## Spin-flip overlap factor and the Elliott relation

A potential that does not act on spin can still reverse the spin of a carrier when spin-orbit coupling mixes the two spin directions in the Bloch states. The derivation first finds the spin-flip amplitude and rate for a smooth potential in the Kane model. It then treats short-range scatterers in a metal, where the mixing enters through its average over the Fermi surface.

### 1. Premises and conventions

1. The crystal Hamiltonian contains spin-orbit coupling and is invariant under time reversal $T$. The scattering potential $U(\mathbf r)$ is real, static and independent of spin.
2. Scattering is weak and elastic, so the golden rule applies. Scatterers act independently and their average effect is isotropic.
3. Each wavevector $\mathbf k$ carries two degenerate conduction states, labelled by a spinor $\chi$ and written $\psi_{\mathbf k\chi}=e^{i\mathbf k\cdot\mathbf r}u_{\mathbf k\chi}/\sqrt V$. The periodic parts are normalised to one, as an average over a unit cell.
4. The momentum relaxation time $\tau_p$ describes the decay of the current. The spin relaxation time $\tau_s$ describes the decay of the spin density. If each spin reverses at the rate $w$, then $\dot N_\uparrow=-wN_\uparrow+wN_\downarrow$ and $\dot N_\downarrow=wN_\uparrow-wN_\downarrow$. Subtraction gives
$$\frac{d}{dt}(N_\uparrow-N_\downarrow)=-2w(N_\uparrow-N_\downarrow),\qquad \frac1{\tau_s}=2w .$$

### 2. Overlap factor and time reversal

Let $\mathbf q=\mathbf k'-\mathbf k$ and $U_{\mathbf q}=V^{-1}\int U e^{-i\mathbf q\cdot\mathbf r}d^3r$. The product $u^\dagger_{\mathbf k'\chi'}u_{\mathbf k\chi}$ is periodic, so it is a sum $\sum_{\mathbf G}c_{\mathbf G}e^{i\mathbf G\cdot\mathbf r}$ over reciprocal lattice vectors, and
$$\langle\psi_{\mathbf k'\chi'}|U|\psi_{\mathbf k\chi}\rangle=\sum_{\mathbf G}c_{\mathbf G}U_{\mathbf q-\mathbf G}.$$
For a smooth potential, defined here by $U_{\mathbf q-\mathbf G}=0$ for $\mathbf G\neq0$, the term $\mathbf G=0$ remains:
$$\langle\psi_{\mathbf k'\chi'}|U|\psi_{\mathbf k\chi}\rangle=U_{\mathbf q}\,I_{\chi'\chi}(\mathbf k',\mathbf k),\qquad I_{\chi'\chi}=\langle u_{\mathbf k'\chi'}|u_{\mathbf k\chi}\rangle .$$

Two zeros follow without a band model. At $\mathbf k'=\mathbf k$ the two members of the doublet are orthogonal, so the spin-flip overlap vanishes for forward scattering.

The second zero concerns a state $\psi$ and its Kramers partner $T\psi$, which has the opposite wavevector. Time reversal is antiunitary, so $\langle a|b\rangle=\langle Tb|Ta\rangle$. For one electron $T^2=-1$, and $U$ commutes with $T$. Hence
$$\langle T\psi|U\psi\rangle=\langle TU\psi|T^2\psi\rangle=-\langle UT\psi|\psi\rangle=-\langle T\psi|U\psi\rangle=0 .$$
This zero does not require $U$ to be smooth.

### 3. Conduction states of the Kane model

The band-edge basis consists of an $s$-like function $|S\rangle$ and three real $p$-like functions $|X_j\rangle$, each with two spin directions. Energies are measured from the conduction-band edge. The phase of $|S\rangle$ is chosen so that cubic symmetry gives
$$\langle X_j|\tfrac{\hbar}{m}\mathbf k\cdot\mathbf p|S\rangle=Pk_j,\qquad P>0 .$$
Remote bands, the free-electron term $\hbar^2k^2/2m$ and the $\mathbf k$-dependent spin-orbit term are left out of the model.

Let $\mathbf L$ be the dimensionless spin-one matrices $(L_i)_{jl}=-i\varepsilon_{ijl}$ in the $p$ functions, and let $\boldsymbol\sigma$ be the Pauli matrices. From $j(j+1)=2+\mathbf L\cdot\boldsymbol\sigma+3/4$, the operator $\mathbf L\cdot\boldsymbol\sigma$ equals $1$ for $j=3/2$ and $-2$ for $j=1/2$. The corresponding projectors are
$$\Pi_{3/2}=\frac{2+\mathbf L\cdot\boldsymbol\sigma}{3},\qquad \Pi_{1/2}=\frac{1-\mathbf L\cdot\boldsymbol\sigma}{3}.$$
The valence edges lie at $-E_g$ for $j=3/2$ and at $-E_g-\Delta$ for $j=1/2$, with $E_g,\Delta>0$.

Write $|\mathbf k\rangle=\sum_jk_j|X_j\rangle$. First-order perturbation theory adds to $|S\rangle\chi$ the valence component
$$|\phi_{\mathbf k\chi}\rangle=P\,R\,|\mathbf k\rangle\chi,\qquad R=\frac{\Pi_{3/2}}{E_g}+\frac{\Pi_{1/2}}{E_g+\Delta}.$$

The second-order energy is $E=P^2\langle\mathbf k\chi|R|\mathbf k\chi\rangle$. Since $\mathbf k$ is real, $\langle\mathbf k|\mathbf L|\mathbf k\rangle=0$, and the projectors contribute their scalar parts:
$$E=P^2k^2\left[\frac{2}{3E_g}+\frac{1}{3(E_g+\Delta)}\right]=\frac{P^2k^2}{E_g}\left(1-\frac{\eta}{3}\right),\qquad \eta=\frac{\Delta}{E_g+\Delta}.$$
The last step uses $E_g/(E_g+\Delta)=1-\eta$. This relation will remove $P$ from the amplitude.

### 4. The spin-flip amplitude

Normalisation multiplies the $|S\rangle$ component by a factor that is independent of spin, because $\langle\phi_{\mathbf k\chi'}|\phi_{\mathbf k\chi}\rangle$ is proportional to $\langle\chi'|\chi\rangle$. To second order in the wavevectors, the spin-dependent part of the overlap therefore comes from $\langle\phi_{\mathbf k'\chi'}|\phi_{\mathbf k\chi}\rangle$. Orthogonality of the projectors gives
$$R^2=\frac{\Pi_{3/2}}{E_g^2}+\frac{\Pi_{1/2}}{(E_g+\Delta)^2},$$
whose part proportional to $\mathbf L\cdot\boldsymbol\sigma$ is
$$\frac13\left[\frac1{E_g^2}-\frac1{(E_g+\Delta)^2}\right]\mathbf L\cdot\boldsymbol\sigma .$$
The definition of $\mathbf L$ gives
$$\langle\mathbf k'|L_i|\mathbf k\rangle=-i\varepsilon_{ijl}k'_jk_l=i(\mathbf k\times\mathbf k')_i .$$
The overlap, as a matrix in spin space, is thus
$$I=I_0+iC(\mathbf k\times\mathbf k')\cdot\boldsymbol\sigma,\qquad C=\frac{P^2}{3}\left[\frac1{E_g^2}-\frac1{(E_g+\Delta)^2}\right],$$
where $I_0$ is a scalar equal to one at lowest order.

The bracket equals $[1-(1-\eta)^2]/E_g^2=2\eta(1-\eta/2)/E_g^2$. For elastic scattering $k'=k$, and the energy relation gives $P^2k^2=EE_g/(1-\eta/3)$. With unit vectors $\hat{\mathbf k}$ and $\hat{\mathbf k}'$,
$$I=I_0+i\lambda(\hat{\mathbf k}\times\hat{\mathbf k}')\cdot\boldsymbol\sigma,\qquad \lambda=\frac23\,\eta\,\frac{E}{E_g}\,\frac{1-\eta/2}{1-\eta/3}.$$
The cross product vanishes for $\mathbf k'=\mathbf k$ and for $\mathbf k'=-\mathbf k$, in agreement with Section 2. The spin-dependent term also vanishes for all directions when $\Delta=0$, because then $\eta=0$ and $\lambda=0$.

### 5. From the amplitude to the Elliott relation

Let $W(\theta)$ be the golden-rule rate with the overlap set to one,
$$W(\theta)=\frac{2\pi}{\hbar}\mathcal N(E)\,\overline{|U_{\mathbf q}|^2},$$
where $\mathcal N$ counts final states per unit energy for one member of the doublets and the bar denotes the average over scatterers. Angular brackets with subscript $\theta$ denote the average over final directions:
$$\langle F\rangle_\theta=\frac12\int_{-1}^{1}F\,d(\cos\theta).$$
At lowest order in $E/E_g$, spin-conserving scattering gives
$$\frac1{\tau_p}=\langle W(\theta)(1-\cos\theta)\rangle_\theta .$$

Take the spin axis along $z$. For a real vector $\mathbf v$, $|\langle\downarrow|\mathbf v\cdot\boldsymbol\sigma|\uparrow\rangle|^2=v_x^2+v_y^2$. Here $\mathbf v=\lambda\hat{\mathbf k}\times\hat{\mathbf k}'$ and $v^2=\lambda^2\sin^2\theta$.

Spin-conserving scattering is of order zero in $E/E_g$ and leaves an isotropic spin distribution unchanged. First-order perturbation theory for the slow decay of this distribution requires the flip rate averaged over all directions of $\mathbf k$. Rotating the pair $(\mathbf k,\mathbf k')$ at fixed $\theta$ turns $v_x^2+v_y^2$ into $2v^2/3$, so
$$w=\frac23\lambda^2\langle W(\theta)\sin^2\theta\rangle_\theta .$$

Terms linear in $\mathbf v$, which describe spin rotation, do not change this order. Acting on an isotropic distribution, they contain the integral of $\mathbf k\times\mathbf k'$ over the azimuth of $\mathbf k'$ around $\mathbf k$, which is zero.

With $1/\tau_s=2w$ and the expression for $\lambda$, the Elliott relation of the Kane model is
$$\boxed{\frac1{\tau_s}=A\left(\frac{E}{E_g}\right)^2\eta^2\left(\frac{1-\eta/2}{1-\eta/3}\right)^2\frac1{\tau_p},\qquad A=\frac{16}{27}\,\frac{\langle W\sin^2\theta\rangle_\theta}{\langle W(1-\cos\theta)\rangle_\theta}}$$

Because $\sin^2\theta=(1-\cos\theta)(1+\cos\theta)$, the angular ratio is a weighted mean of $1+\cos\theta$. This mean lies between 0 and 2, hence $0\le A\le32/27$. As an example, let $W\propto(1+\cos\theta)^n$ with $n\ge0$. The two integrals are
$$\int_{-1}^{1}(1-x)(1+x)^n dx=\frac{2^{n+2}}{(n+1)(n+2)}$$
and the same expression with $n$ replaced by $n+1$. Their ratio gives
$$A=\frac{32}{27}\,\frac{n+1}{n+3}.$$
Isotropic scattering, $n=0$, has $A=32/81$, or 0.395. For $n\to\infty$ the scattering is concentrated near the forward direction and $A$ tends to $32/27$, or 1.19. Both the spin and the momentum rates are weighted towards deflection, which is why their ratio stays finite in this limit.

The plot below shows the boxed ratio $\tau_p/\tau_s$, divided by $(E/E_g)^2$, against $\eta$ for isotropic scattering and for the forward limit, together with the isotropic result reduced to $A\eta^2$. The forward limit lies above the isotropic curve by a factor of 3 at every $\eta>0$. The reduced form follows the full isotropic result at small $\eta$ but overestimates it as spin-orbit coupling grows, by a factor that approaches 1.78 for $\eta\to1$.

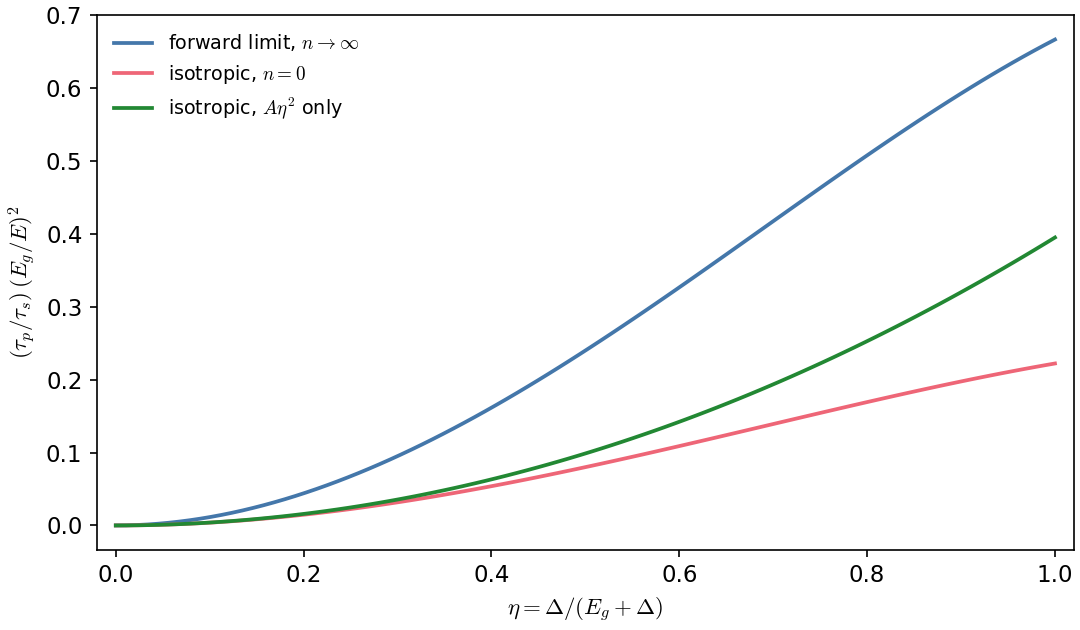

### 6. What the mixing parameter measures

Let $b_{\mathbf k}^2$ be the weight of spin down in the conduction state built on $\chi=\uparrow$. In the Kane model this component comes from the part of $R$ proportional to $\mathbf L\cdot\boldsymbol\sigma$, whose coefficient is
$$\frac13\left[\frac1{E_g}-\frac1{E_g+\Delta}\right]=\frac{\eta}{3E_g}.$$
The spin-flip element is $\langle\downarrow|\mathbf L\cdot\boldsymbol\sigma|\uparrow\rangle=L_x+iL_y$. Its squared norm on $|\mathbf k\rangle$ is
$$\langle\mathbf k|L^2-L_z^2-L_z|\mathbf k\rangle=2k^2-(k^2-k_z^2)-0=k^2+k_z^2 .$$
The directional average of this norm is $4k^2/3$. At lowest order,
$$\langle b^2\rangle=\frac43\,P^2k^2\frac{\eta^2}{9E_g^2}=\frac{4}{27}\,\eta^2\frac{E}{E_g}\,\frac1{1-\eta/3}.$$
For isotropic scattering by a smooth potential, the boxed relation becomes
$$\frac{\tau_p}{\tau_s}=\frac83\,\langle b^2\rangle\,\frac{E}{E_g}\,\frac{(1-\eta/2)^2}{1-\eta/3}.$$
The extra factor $E/E_g$ appears because a smooth potential does not connect the large $s$ component of one state with the small $p$ component of the other. A potential that varies within the unit cell can connect them.

### 7. Short-range scatterers in a metal

Consider now a metal with inversion symmetry and scatterers that vary within a cell. The combined operation of inversion and time reversal keeps $\mathbf k$ and produces the second state of each doublet. With orbital functions $f_{\mathbf k}$ and $g_{\mathbf k}$,
$$\psi_{\mathbf k\Uparrow}=f_{\mathbf k}\uparrow+g_{\mathbf k}\downarrow,\qquad \psi_{\mathbf k\Downarrow}=\tilde f_{\mathbf k}\downarrow-\tilde g_{\mathbf k}\uparrow,\qquad \tilde f(\mathbf r)=f^*(-\mathbf r),$$
and likewise for $\tilde g$. The norms are $\|g_{\mathbf k}\|^2=b_{\mathbf k}^2$ and $\|f_{\mathbf k}\|^2=1-b_{\mathbf k}^2$. The spin-conserving and spin-flip elements of $U$ are
$$M_K=\langle f_{\mathbf k'}|U|f_{\mathbf k}\rangle+\langle g_{\mathbf k'}|U|g_{\mathbf k}\rangle,\qquad M_F=\langle\tilde f_{\mathbf k'}|U|g_{\mathbf k}\rangle-\langle\tilde g_{\mathbf k'}|U|f_{\mathbf k}\rangle .$$

The scattering model is as follows. For $\mathbf k'\ne\pm\mathbf k$, elements between normalised orbital functions have the same mean square $u^2$, and the two terms in each sum are uncorrelated. The excluded points have zero weight on the Fermi surface. Cross terms then average to zero. Writing $b=b_{\mathbf k}$ and $b'=b_{\mathbf k'}$,
$$\frac{\overline{|M_K|^2}}{u^2}=(1-b^2)(1-b'^2)+b^2b'^2\equiv K,\qquad \frac{\overline{|M_F|^2}}{u^2}=b^2(1-b'^2)+b'^2(1-b^2)\equiv F.$$
Their sum is one and their difference factorises:
$$K+F=1,\qquad K-F=(1-2b^2)(1-2b'^2).$$

Let $W_0$ be the total scattering rate. It is the same for every initial state because $K+F=1$. A distribution that is odd in $\mathbf k$ and equal for both members of the doublets receives no net in-scattering, so $1/\tau_p=W_0$.

For spin, take distributions that are diagonal in the doublet basis and let $\delta_{\mathbf k}$ be the occupation difference between $\Uparrow$ and $\Downarrow$. Pauli factors cancel in elastic scattering with symmetric rates. With $s_{\mathbf k}=1-2b_{\mathbf k}^2$ and $\langle\cdots\rangle$ the Fermi-surface average weighted by the density of states,
$$\dot\delta_{\mathbf k}=-W_0\delta_{\mathbf k}+W_0s_{\mathbf k}\langle s\delta\rangle .$$
The spin expectation values of the two states are $\pm s_{\mathbf k}$ in units of $\hbar/2$, so the total spin is proportional to $\langle s\delta\rangle$. Multiplication by $s_{\mathbf k}$ and averaging give
$$\frac{d}{dt}\langle s\delta\rangle=-W_0\left(1-\langle s^2\rangle\right)\langle s\delta\rangle .$$
Since $1-s^2=4b^2(1-b^2)$,
$$\frac1{\tau_s}=\frac{4(\langle b^2\rangle-\langle b^4\rangle)}{\tau_p},\qquad \frac1{\tau_s}=\frac{4\langle b^2\rangle}{\tau_p}\quad\text{to first order in }b^2 .$$
This is the Elliott relation with a band-averaged mixing parameter. One factor of 2 comes from the two flip paths, through the admixture of the initial or of the final state. The other comes from the definition of $\tau_s$.

### 8. Numerical illustration: a model metal line

Consider a model interconnect metal with a spherical Fermi surface and the scatterers of Section 7. Its assumed parameters are a band-averaged mixing $\langle b^2\rangle=$ 0.002, a momentum relaxation time of 25 fs and a Fermi speed of 1.5 × 10⁶ m/s. The first-order relation gives
$$\tau_s=\frac{\tau_p}{4\langle b^2\rangle},$$
which is 3.12 ps, or 125 momentum relaxation times.

Along the line the diffusion constant is $D=\langle v_x^2\rangle\tau_p=v_F^2\tau_p/3$. In the steady state a spin density $S$ obeys $D\,d^2S/dx^2=S/\tau_s$, so it decays away from a source in a long line as $e^{-x/\ell_s}$ with
$$\ell_s=\sqrt{D\tau_s}=\frac{v_F\tau_p}{\sqrt{12\langle b^2\rangle}} .$$
The mean free path $v_F\tau_p$ is 37.5 nm and the spin diffusion length is 242 nm. In this model line the spin polarisation therefore extends over 6.45 mean free paths before it falls by a factor $e$.